# Ethane release in the diethylzinc pulse of ZnS growth, from microbalance readings

## Data and question

I want the mean number $x$ of ethyl ligands that each deposited zinc atom loses as ethane during the diethylzinc (DEZ) pulse. The remaining $2-x$ leave during the H₂S pulse. I also want the areal density of zinc deposited per cycle and of surface S–H hydrogen consumed by the DEZ pulse.

The readings below are made for this exercise and rounded to the last digit shown. They are areal masses in ng/cm², relative to an arbitrary zero. $a_j$ is read after $j$ complete cycles, and $b_j$ after the DEZ pulse and purge that follow $a_j$.

| $j$ | $a_j$ | $b_j$ |
|---|---|---|
| 0 | 12.6 | 57.2 |
| 1 | 62.4 | 108.0 |
| 2 | 113.1 | 158.5 |
| 3 | 163.7 | 208.3 |
| 4 | 213.4 | 258.5 |
| 5 | 263.8 | – |

Each reading carries an independent error of zero mean and standard deviation $\sigma$ = 0.3 ng/cm², also given for the exercise.

## Mass balance

My premises are:

- The film is stoichiometric ZnS, and each cycle returns the surface to the same composition.
- Every ethyl ligand leaves as ethane, taking one hydrogen atom from a surface S–H group in the DEZ pulse or from H₂S in the second pulse.
- The purges remove all unreacted precursor and all ethane, and no other species enters or leaves the surface.

Per zinc atom, the DEZ pulse adds one precursor molecule of mass $M_P$ and removes $x$ ethane molecules of mass $M_{HL}$. The complete cycle adds one ZnS unit of mass $M_F$. With $A$ the areal mass gain of the DEZ pulse, $G$ the net gain of the cycle and $n$ the zinc atoms deposited per area and cycle,

$$A=n\,(M_P-xM_{HL}),\qquad G=nM_F .$$

Dividing removes $n$. With $R=A/G$,

$$x=\frac{M_P-RM_F}{M_{HL}} .$$

From the given atomic masses, 65.38 (Zn), 32.06 (S), 12.011 (C) and 1.008 (H) amu, I get $M_P$ = 123.50 amu, $M_F$ = 97.44 amu and $M_{HL}$ = 30.07 amu. I treat these masses as free of error. The limits $x=0$ and $x=2$ correspond to $R$ = 1.27 and $R$ = 0.650, so a larger mass ratio means less release.

The H₂S pulse gives no second estimate of $x$. Its gain is $G-A$, and its ratio to the cycle gain is $1-R$, which contains the same information.

## Extracting the two gains

Let $N=5$ be the number of cycles. The model for the readings is

$$a_j=m_0+jG,\qquad b_j=m_0+A+jG .$$

These are two lines with a common slope. I minimise the sum of squared residuals over $m_0$, $A$ and $G$. Setting the derivatives with respect to the two intercepts to zero gives

$$m_0=\bar a-\tfrac N2G,\qquad m_0+A=\bar b-\tfrac{N-1}2G,$$

where bars denote column means. Subtracting,

$$A=D+\tfrac12G,\qquad D=\bar b-\bar a .$$

The remaining condition gives the slope:

$$G=\frac1S\left[\sum_{j=0}^{N}\left(j-\tfrac N2\right)a_j+\sum_{j=0}^{N-1}\left(j-\tfrac{N-1}2\right)b_j\right],$$

$$S=\sum_{j=0}^{N}\left(j-\tfrac N2\right)^2+\sum_{j=0}^{N-1}\left(j-\tfrac{N-1}2\right)^2=\frac{N(N+1)(2N+1)}{12}.$$

The table yields $D$ = 19.93 ng/cm², $G$ = 50.28 ng/cm² and $A$ = 45.07 ng/cm².

As a check on the noise, I divide the sum of squared residuals by $(2N+1)-3=2N-2$ and take the root. This gives 0.291 ng/cm², which is below the stated $\sigma$. I keep the stated value.

## The release number and its error

The mass ratio is

$$R=\frac AG=\frac12+\frac DG ,$$

so $R$ = 0.8964 and $x$ = 1.202 before rounding to the error.

This form of $R$ simplifies the propagation. The weights in $G$ sum to zero within each column, so $G$ is uncorrelated with $\bar a$ and $\bar b$, and hence with $D$. The variances are

$$\sigma_D^2=\sigma^2\left(\frac1N+\frac1{N+1}\right),\qquad \sigma_G^2=\frac{\sigma^2}{S}.$$

$A$ and $G$ themselves are correlated, with covariance $\sigma_G^2/2$, because $A$ contains $G/2$. Working with $D$ takes care of that term. To first order in the errors, $\delta R=\delta D/G-(D/G^2)\,\delta G$, and $D/G=R-\tfrac12$. Therefore

$$\sigma_x=\frac{M_F}{M_{HL}}\,\sigma_R=\frac{M_F}{M_{HL}}\,\frac{\sqrt{\sigma_D^2+\left(R-\tfrac12\right)^2\sigma_G^2}}{G}.$$

The prefactor $M_F/M_{HL}$ = 3.24 amplifies an error in $R$. With $\sigma_R$ = 0.0036, I obtain

**$x$ = 1.202 ± 0.012.**

The fraction of ligands released in the DEZ pulse is $x/2$ = 0.601 ± 0.006.

The mean does not fix the distribution by itself. If I add the premise that every zinc atom loses either one or two ligands in this pulse, and call $p_2$ the fraction losing two, then $x=(1-p_2)+2p_2$. Hence $p_2=x-1$ = 0.202, with the same absolute error as $x$.

## Errors that the residuals cannot show

**Calibration.** Suppose all areal masses are multiplied by a common factor. Then $A$ and $G$ scale together, and $R$ and $x$ stay unchanged. The densities do scale. I assume a relative calibration uncertainty $\sigma_k$ of 5%, independent of the reading errors. The zinc density per cycle is $n=G/M_F$, with

$$\frac{\sigma_n}{n}=\sqrt{\left(\frac{\sigma_G}{G}\right)^2+\sigma_k^2},$$

so $n$ = 3.11 ± 0.16 nm⁻².

The S–H hydrogen consumed is $h=xn$. In terms of the uncorrelated quantities,

$$h=\frac1{M_{HL}}\left[\left(\frac{M_P}{M_F}-\frac12\right)G-D\right],$$

$$\sigma_h^2=\frac1{M_{HL}^2}\left[\left(\frac{M_P}{M_F}-\frac12\right)^2\sigma_G^2+\sigma_D^2\right]+h^2\sigma_k^2 .$$

This gives $h$ = 3.74 ± 0.19 nm⁻². The calibration term is the larger of the two.

**Drift.** Let the baseline drift steadily by $\delta$ per cycle, and let $b_j$ be read a fraction $\tau$ of a cycle after $a_j$. The drift adds $j\delta$ to $a_j$ and $(j+\tau)\delta$ to $b_j$. The readings still fit two parallel lines, with $G$ raised by $\delta$ and $A$ by $\tau\delta$, so the residuals do not reveal it. Removing the drift from the fitted gains changes the ratio by

$$\frac{A-\tau\delta}{G-\delta}-\frac AG=\frac{(R-\tau)\,\delta}{G-\delta},$$

and therefore

$$\Delta x=-\frac{M_F}{M_{HL}}\,\frac{(R-\tau)\,\delta}{G-\delta}.$$

For an assumed drift of 0.5 ng/cm² per cycle and an assumed $\tau$ = 0.5, the correction is $\Delta x$ = -0.013. Its magnitude exceeds $\sigma_x$, so with such a drift the baseline has to be measured separately before the quoted error on $x$ can stand. The correction vanishes at $\tau=R$: reading $b_j$ at that fraction of the cycle makes $x$ insensitive to a steady drift.

All three lines pass through $\Delta x=0$ at the same delay, $\tau=R$ = 0.896, and spread apart towards earlier readings. They show $\Delta x$ against $\tau$ for drifts $\delta$ of 0.25, 0.5 and 1 ng/cm² per cycle, with $A$ and $G$ held at their fitted values; the horizontal lines mark $\pm\sigma_x$. At $\tau=0$ even the smallest of these drifts gives a correction larger in magnitude than $\sigma_x$.

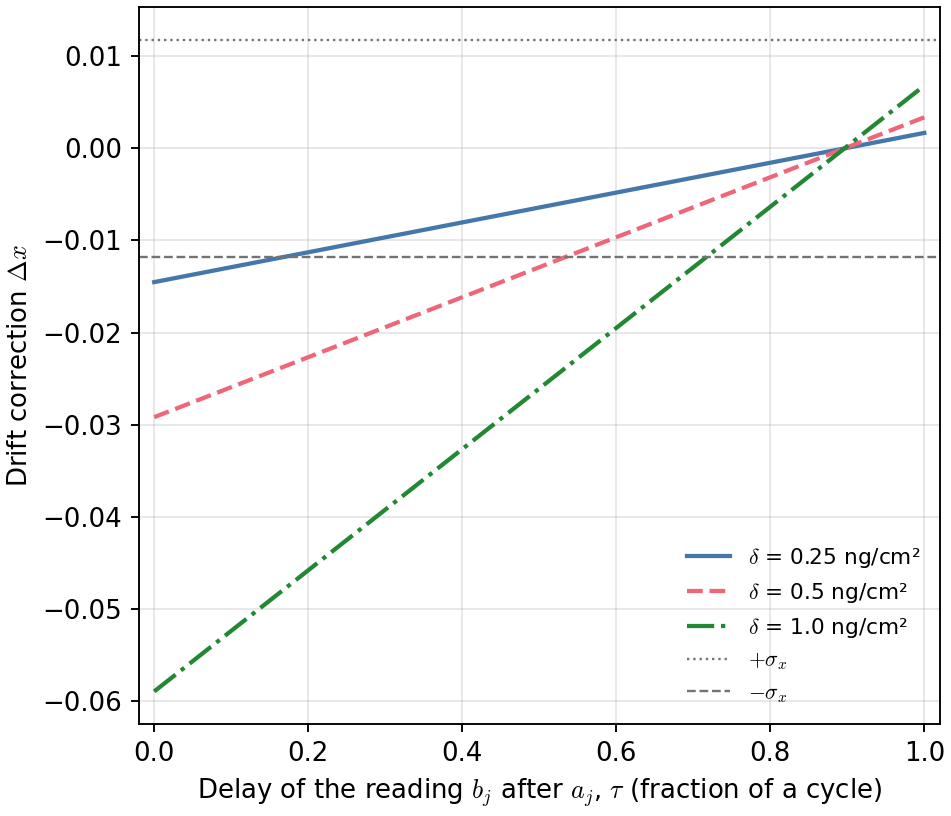

